Minimum buffer thickness for a hardened drift region: a two-slab model

A reverse-biased n-type power diode carries a dense electron current in a filament left by an ionising particle. The electrons change the space charge, and the largest field moves from the anode to the far end of the drift region. The buffer behind the drift region then has to bring the field to zero before the substrate. The design is called hardened here if it does so from a chosen peak field Ec.

1. The model and its conventions

The filament is treated as one-dimensional and stationary. The x axis runs from the anode to the substrate:

- drift region, −L < x < 0, with uniform donor density N;
- buffer, 0 < x < d, with uniform donor density Nb > N;
- substrate, x > d.

All donors are ionised, and electrons alone carry the current. The symbol q is the positive elementary charge, ε is the permittivity of both layers, and J is the magnitude of the electron current density. The electric field points towards the anode, so the electrons move towards the substrate. E(x) ≥ 0 denotes the magnitude of the field.

The velocity law is a step. Electrons move at the saturated velocity v wherever E > 0, and where E = 0 they may have any speed from 0 to v. In a stationary filament J does not depend on x, so the electron density wherever E > 0 is

n = J/(q v).

The case studied is N < n < Nb. The electrons then outnumber the donors in the drift region, and the donors outnumber the electrons in the buffer.

Two slabs are the smallest model with a peak inside the device. In a single slab of uniform charge the field is linear in x, so no interior point can have a larger field than both ends.

2. The field peaks at the interface

The field component along +x is −E, and the charge density is q(donor density − n). Gauss's law therefore gives

dE/dx = q(n − N)/ε > 0 in the drift region,
dE/dx = −q(Nb − n)/ε < 0 in the buffer.

The field rises up to x = 0 and falls behind it, so its maximum lies at the interface. With E(0) = Ec, integration gives

E(x) = Ec + q(n − N)x/ε for −L ≤ x ≤ 0,
E(x) = Ec − q(Nb − n)x/ε for x ≥ 0, until E reaches zero.

At the anode end the field is Ea = Ec − q(n − N)L/ε. The solution needs Ea ≥ 0, since the velocity was taken as saturated throughout the drift region.

3. The minimum thickness

Setting the buffer field to zero gives the distance

W = ε Ec/[q(Nb − n)] = ε Ec/[q(Nb − J/(q v))].

A buffer with d < W leaves the field Ec(1 − d/W) > 0 at the substrate. A buffer with d ≥ W brings the field to zero in time. Its remaining part, W < x < d, is neutral: the electron density there is Nb and the speed is J/(q Nb), which is less than v and so obeys the velocity law. Hence W is the minimum thickness.

The current enters through the difference Nb − n. If it is left out, the estimate is W0 = ε Ec/(q Nb), and

W = W0/(1 − n/Nb).

A buffer of thickness W0 leaves the field Ec n/Nb at the substrate. As J approaches q v Nb from below, W grows without bound.

4. Numbers for a model silicon carbide diode

The model diode has a drift region of L = 22 µm with N = 2 × 10¹⁵ cm⁻³ and a buffer with Nb = 2 × 10¹⁶ cm⁻³. Three parameters are assumed: relative permittivity 10, saturated velocity v = 2 × 10⁷ cm/s and peak field Ec = 2 × 10⁶ V/cm. The results therefore belong to the model, not to silicon carbide as a material.

Take J = 20000 A/cm². Then:

- The electron density is n = 6.24 × 10¹⁵ cm⁻³, which lies between N and Nb.
- The minimum buffer thickness is W = 8.03 µm.
- The estimate without current is W0 = 5.53 µm. A buffer this thin leaves 6.24 × 10⁵ V/cm at the substrate.
- The anode field is Ea = 3.11 × 10⁵ V/cm. It is positive, as the solution requires.

How does the current change the field profile and the depth at which the buffer brings the field to zero? The plot shows E(x) for J = 20000 A/cm² and for half this current, with the peak field fixed at Ec = 2 × 10⁶ V/cm, the dopings of the model diode and a buffer thicker than W. At the larger current the field rises more steeply in the drift region and falls more slowly in the buffer, so it reaches zero deeper, and at W0 both curves are still above zero.

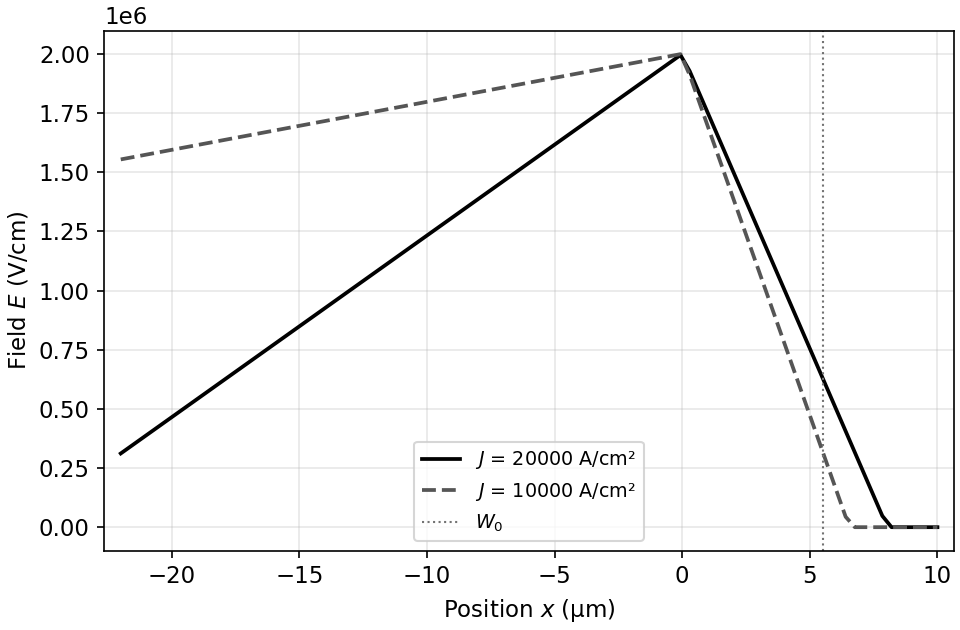

The same formula can be solved for the doping. If the buffer may be no thicker than d, its donor density must be at least

Nb,min = n + ε Ec/(q d).

For d = 6 µm and the same J and Ec, this is 2.47 × 10¹⁶ cm⁻³.

5. The current that belongs to a given voltage

So far J and Ec were chosen separately. The voltage V across the two layers links them. It is the area under E(x), a trapezium in the drift region and a triangle in the buffer:

V = Ec L − q(n − N)L²/(2ε) + Ec W/2.

The definition of W gives n = Nb − ε Ec/(q W). Inserting this and multiplying by 2/Ec leaves

W + L²/W = 2B, with B = V/Ec − L + q L²(Nb − N)/(2ε Ec).

This is a quadratic equation for W. Its two roots have the product L², so for B > L one is smaller than L and the other larger. The condition Ea ≥ 0 decides between them. It makes the drift voltage at least Ec L/2, so V ≥ Ec(L + W)/2. A root W > L would then require V > Ec L. For V < Ec L the thickness is therefore

W = B − √(B² − L²).

At V = 3300 V the model diode satisfies V < Ec L and B > L. The two operating points, both with peak field Ec, are:

| Quantity | J chosen | V chosen |
|---|---|---|
| J (A/cm²) | 20000 | 2.04 × 10⁴ |
| n (cm⁻³) | 6.24 × 10¹⁵ | 6.36 × 10¹⁵ |
| Ea (V/cm) | 3.11 × 10⁵ | 2.63 × 10⁵ |
| V (V) | 3346 | 3300 |
| W (µm) | 8.03 | 8.10 |

The last column also covers smaller currents at the same voltage. To see this, let the peak field be a variable Ep, with the extinction distance Wp = ε Ep/[q(Nb − n)]. The voltage is then

V(Ep, n) = Ep L − q(n − N)L²/(2ε) + ε Ep²/[2q(Nb − n)].

Its partial derivatives are

∂V/∂Ep = L + Wp,
∂V/∂n = −q(L² − Wp²)/(2ε).

At constant V the peak field therefore changes with the electron density as

dEp/dn = q(L − Wp)/(2ε).

At the operating point in the last column Wp < L. When n is lowered from there towards N, Ep falls and Nb − n grows, so Wp falls too and stays below L. The anode field changes at the rate dEa/dn = −q(L + Wp)/(2ε), so it rises as n is lowered and stays positive. Within the model, a buffer of 8.10 µm thus suffices at 3300 V for every electron density between N and 6.36 × 10¹⁵ cm⁻³, and the peak field stays at or below Ec.

6. Comparison with the general statement

Now let the donor density N(x) vary with position, with N(x) < n in the drift region and N(x) > n in the buffer. The signs of dE/dx are the same as before, so the peak remains at the interface. Integrating Gauss's law from the interface to the point where the field vanishes gives

∫₀ᵂ [N(x) − n] dx = ε Ec/q.

The buffer must supply a fixed excess of donors over electrons per unit area. For the model diode this excess is 1.11 × 10¹³ cm⁻².

Suppose that the buffer doping may nowhere exceed Nb. Then N(x) − n ≤ Nb − n, and the integral is at most W(Nb − n). Hence

W ≥ ε Ec/[q(Nb − J/(q v))].

This is the general statement for any buffer profile with that doping limit. The two-slab model reaches the bound with equality, because its buffer has the density Nb everywhere. A uniform buffer at the doping limit is therefore the thinnest one that does the job.

A graded buffer shows the difference. Let its donor density rise linearly from N1 > n at the interface to Nb at the point where the field vanishes. The average density is (N1 + Nb)/2, and the required thickness is

Wg = ε Ec/{q[(N1 + Nb)/2 − n]}.

With N1 = 10¹⁶ cm⁻³ and J = 20000 A/cm², the graded buffer needs 12.6 µm, against 8.03 µm for the uniform one.

7. Using the result

1. Choose the peak field Ec and the buffer doping Nb.
2. Take J from the filament current density to be withstood, or find W from the voltage as in section 5.
3. Check that N < J/(q v) < Nb and that Ea ≥ 0.
4. Make the uniform buffer at least W = ε Ec/[q(Nb − J/(q v))] thick. For a graded buffer, use the integral condition of section 6.

The premises are one-dimensional stationary flow, ionised donors, current carried by electrons alone, and the step velocity law.